# Penalty of substrate roughness for parallel lamellae

**Conventions.** The mean plane of the substrate is $z=0$, and the film occupies $z>0$. The substrate profile is $u_0\cos(qx)$, with $q=2\pi/P$ and lateral period $P$. The amplitude $u_0$ is half the peak-to-valley height. All energies are per projected area, that is, per area of the mean plane, and $\langle\cdot\rangle$ is the average over one period in $x$.

Parallel lamellae have their layer normal along $z$ when undisturbed, and $u(x,z)$ is the displacement of a layer along $z$. With compression modulus $B$ (a pressure) and bending modulus $K$ (a force), the elastic energy is

$$F_{\rm el}=\int dz\,\left\langle \frac B2(\partial_z u)^2+\frac K2(\partial_x^2u)^2\right\rangle ,\qquad \lambda=\sqrt{K/B}.$$

The layers conform to the substrate: $u(x,0)=u_0\cos(qx)$. The slope $qu_0$ is small, and the boundary condition is applied at the mean plane.

## Problem 1: How deep does the undulation reach?

Find the displacement of lowest energy in a film that fills the half-space $z>0$. Take $u$ to have the period of the substrate.

**Solution.** Expand $u$ in harmonics of $qx$. Products of different harmonics average to zero, so the energy is a sum of one non-negative term per harmonic. The substrate drives the harmonic $\cos(qx)$. Every other harmonic vanishes at $z=0$ and has its lowest energy when it is zero throughout. Hence

$$u=u_0\cos(qx)\,f(z),\qquad f(0)=1.$$

Since $\langle\cos^2(qx)\rangle=1/2$,

$$F_{\rm el}=\frac{u_0^2}{4}\int_0^\infty\left(Bf'^2+Kq^4f^2\right)dz .$$

Making this stationary gives $Bf''=Kq^4f$, or $f''=\kappa^2f$ with

$$\kappa=\lambda q^2 .$$

The solutions are $e^{\kappa z}$ and $e^{-\kappa z}$. Finite energy excludes the growing one, so

$$u=u_0\cos(qx)\,e^{-\kappa z},\qquad \ell=\frac1\kappa=\frac{1}{\lambda q^2}.$$

The depth $\ell$ grows as $P^2$: doubling the period makes the undulation reach four times as deep.

**Condition on the amplitude.** A tilted layer also changes the spacing measured along its normal. To lowest order in each derivative, the relative change of spacing is $\partial_zu-\tfrac12(\partial_xu)^2$. The quadratic energy keeps the first term. At $z=0$ the peak values of the two terms are $\kappa u_0$ and $q^2u_0^2/2$, and their ratio is

$$\frac{q^2u_0^2/2}{\lambda q^2u_0}=\frac{u_0}{2\lambda}.$$

The linear theory therefore takes $u_0/(2\lambda)$ as small, in addition to $qu_0$ and $\kappa u_0$.

## Problem 2: What does conforming cost?

Calculate the elastic energy of the half-space and show that the stationary solution is the minimum.

**Solution.** Because $K q^4=B\kappa^2$, the integrand can be written as

$$Bf'^2+B\kappa^2f^2=B(f'+\kappa f)^2-B\kappa\frac{d(f^2)}{dz}.$$

Finite energy requires $f\to0$ at large $z$. With $f(0)=1$, the last term integrates to $B\kappa$, so

$$F_{\rm el}=\frac{u_0^2}{4}\left[B\kappa+\int_0^\infty B(f'+\kappa f)^2dz\right].$$

The remaining integral is non-negative and vanishes for $f=e^{-\kappa z}$. This profile is the minimum, and $B\lambda=\sqrt{KB}$ gives the penalty

$$\boxed{W=\frac{\sqrt{KB}\,q^2u_0^2}{4}}$$

Compression and bending contribute equally, since $f'^2=\kappa^2f^2$ for this profile.

## Problem 3: When is a film thick enough?

A film has thickness $h$ and a top surface of tension $\gamma_t$. Find its penalty, including the extra area of the undulating top surface, and bound it for all $\gamma_t\ge0$.

**Solution.** The top surface has displacement $u_0f(h)\cos(qx)$. For small slopes its extra energy is

$$\gamma_t\left\langle\tfrac12(\partial_xu)^2\right\rangle=\frac{\gamma_tq^2u_0^2f(h)^2}{4}.$$

The total to be minimised is therefore

$$F_h=\frac{u_0^2}{4}\left[\int_0^h B\left(f'^2+\kappa^2f^2\right)dz+\gamma_tq^2f(h)^2\right].$$

Variation in the interior gives $f''=\kappa^2f$. Variation at the top gives $Bf'(h)+\gamma_tq^2f(h)=0$. With $g=\gamma_t/\sqrt{KB}$, the second condition is $f'(h)=-\kappa g f(h)$, and the solution is

$$f(z)=\frac{\cosh\kappa(h-z)+g\sinh\kappa(h-z)}{\cosh\kappa h+g\sinh\kappa h}.$$

Integration by parts cancels the top term and leaves $F_h=-u_0^2Bf'(0)/4$. With $t=\tanh\kappa h$,

$$F_h=W\,\Phi,\qquad \Phi=\frac{t+g}{1+gt}.$$

The derivative

$$\frac{d\Phi}{dg}=\frac{1-t^2}{(1+gt)^2}$$

is positive, so $\Phi$ rises from $t$ at $g=0$ towards $1/t$ as $g\to\infty$. Thus

$$W\tanh\kappa h\le F_h\le W\coth\kappa h .$$

Both bounds tend to $W$ when $h\gg\ell$, whatever the tension of the top surface.

## Problem 4: What do parallel layers gain at the substrate?

The tensions of blocks A and B against the substrate are $\gamma_{AS}$ and $\gamma_{BS}$. The lamellae are symmetric, with equal volumes of A and B. Compare the substrate energies of parallel and standing layers, and find the elastic energy of standing layers whose normal is along $y$.

**Solution.** Let $r$ be the true substrate area divided by its projected area:

$$r=\left\langle\sqrt{1+q^2u_0^2\sin^2(qx)}\right\rangle=1+\frac{q^2u_0^2}{4}+O(q^4u_0^4).$$

Parallel layers place the block of lower tension against the whole substrate. Their substrate energy is $r\min(\gamma_{AS},\gamma_{BS})$.

Standing layers with normal along $y$ meet the substrate in strips that run along $x$. The profile does not depend on $y$, so each block covers half of the true area. Their substrate energy is $r(\gamma_{AS}+\gamma_{BS})/2$. The parallel state gains the difference

$$r\left[\frac{\gamma_{AS}+\gamma_{BS}}2-\min(\gamma_{AS},\gamma_{BS})\right]=\frac{r\,|\Delta\gamma|}{2},\qquad \Delta\gamma=\gamma_{AS}-\gamma_{BS}.$$

The displacement of standing layers is along $y$. The rough substrate ends these layers at different heights but prescribes no displacement along $y$. Zero displacement is therefore allowed, and the elastic energy is zero. This result takes the contact with the substrate to be described by the two tensions alone.

## Problem 5: Which orientation wins?

Combine the results for a thick film. The top surface has the same tension for both blocks, and the thickness fits unstrained parallel layers. Find the critical tension difference and the critical amplitude.

**Solution.** The flat-top energy and the bulk energy of unstrained layers are common to both states. The remaining difference is

$$F_\parallel-F_\perp=W-\frac{r|\Delta\gamma|}{2}.$$

Standing layers win when this is positive, that is, when $|\Delta\gamma|<2W/r$. Since $W$ is of order $u_0^2$ and $r-1$ is also of order $u_0^2$, the factor $r$ changes the threshold at order $u_0^4$. To the leading order of the theory,

$$\boxed{\frac{\sqrt{KB}\,q^2u_0^2}{4}>\frac{|\gamma_{AS}-\gamma_{BS}|}{2}}$$

Solving the equality for the amplitude gives

$$u_c=\frac1q\sqrt{\frac{2|\Delta\gamma|}{\sqrt{KB}}}.$$

Standing layers win for $u_0>u_c$. At fixed moduli and tensions, $u_c$ is proportional to the period.

## Problem 6: Etched silicon

A silicon surface is etched to a sinusoidal profile of amplitude 2 nm and lateral period 80 nm. It carries a model block copolymer film of thickness 200 nm. The assumed moduli are $K=$ 5 × 10⁻¹² N and $B=$ 2 × 10⁵ Pa, and the assumed tension difference is $|\Delta\gamma|=$ 0.008 mJ/m². The silicon enters as a rigid substrate of the stated shape. Which orientation has the lower energy under the premises of Problem 5?

**Solution.** The formulas give

| Quantity | Value |
|---|---|
| Wavenumber $q$ | 0.0785 nm⁻¹ |
| Elastic length $\lambda$ | 5 nm |
| Depth $\ell=1/(\lambda q^2)$ | 32.4 nm |
| Modulus product $\sqrt{KB}$ | 1 mJ/m² |
| Penalty $W$ | 0.00617 mJ/m² |
| Gain $r\lvert\Delta\gamma\rvert/2$ | 0.00402 mJ/m² |

**Thickness.** From Problem 3, the finite thickness changes the penalty by at most a fraction $\coth\kappa h-1=$ 8.8 × 10⁻⁶, for any tension of the top surface. The thick-film value $W$ therefore serves here.

**Small parameters.** The expansion parameters are $qu_0=$ 0.157, $\kappa u_0=$ 0.0617 and $u_0/(2\lambda)=$ 0.200. The result is the leading order in these three quantities.

**Verdict.** The penalty exceeds the gain, so the standing layers win in this model. The threshold is

$$|\Delta\gamma|_c=2W,$$

which equals 0.01234 mJ/m². Keeping the area factor $r$ gives 0.01226 mJ/m². A larger tension difference than this favours parallel layers on the same profile.

The amplitude gives the same verdict. For the assumed tension difference, $u_c=$ 1.61 nm, which lies below the etched amplitude of 2 nm.

The penalty $W$ rises with the amplitude and crosses the leading-order gain $|\Delta\gamma|/2$ at $u_c$, which moves to larger amplitudes as the period grows. At the etched amplitude, the penalty lies above the gain for the period of 80 nm but below it for the longest period shown. Both energies are plotted against $u_0$ for three periods, with $\sqrt{KB}=$ 1 mJ/m² and $|\Delta\gamma|=$ 0.008 mJ/m² held fixed.

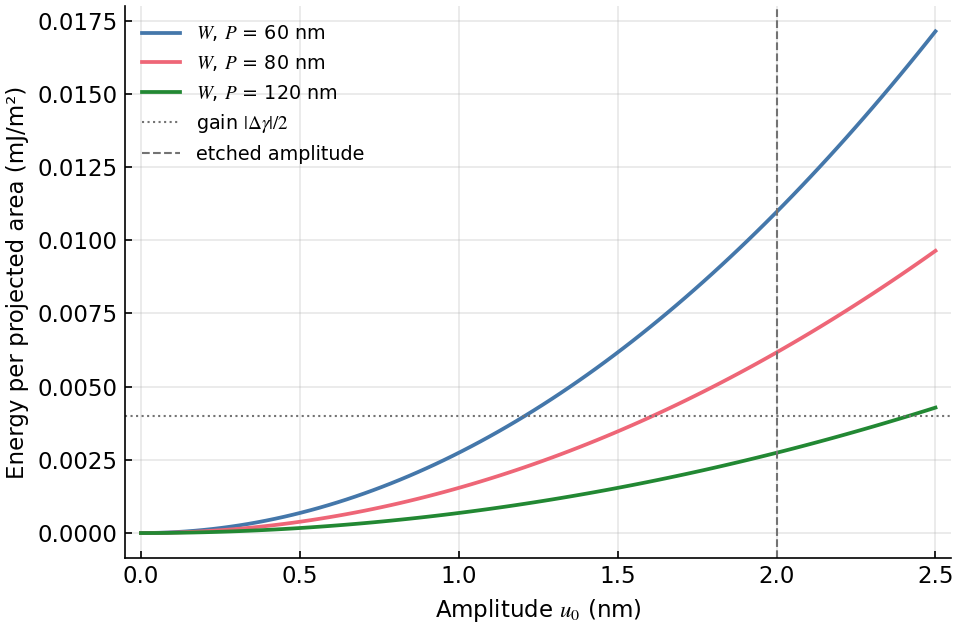

